A grating mask with open fraction $D$ is lit along the axis by 193 nm light, and a lens images it onto a wafer. In a thin-mask model, widening the pitch lets diffraction orders into the lens one pair at a time. Each pair $\pm m$ adds $2[\sin(\pi mD)/(\pi m)]^2$ to the mean intensity, so a missing step is a clue to $D$.

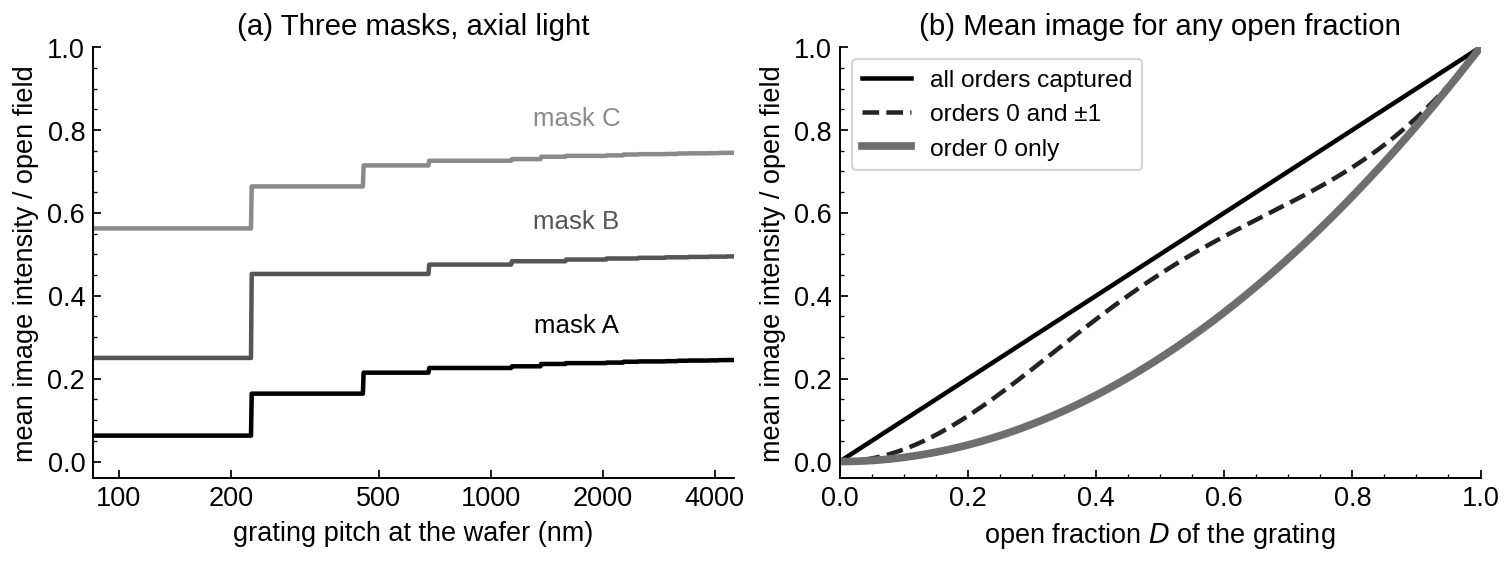

In panel (a), compare the three curves near 450 nm, where the second orders enter. Masks A and C step up and mask B doesn't. For B, then, $\sin(2\pi D)=0$: its slots fill half the period. The square root of B's leftmost level, where only order 0 gets through, gives the same $D$.

**Prediction:** narrow B's slots to one third of the period, keeping the lens and light unchanged. The step near 450 nm should appear, and the one near 680 nm, where the third orders enter, should vanish. The leftmost level should drop to $1/9\approx0.11$. The level after the first step can be read in advance from the dashed curve in panel (b), at $D=1/3$.

A mask two thirds open would have exactly the same steps, just as A and C share theirs. Its leftmost level would give it away: $4/9\approx0.44$.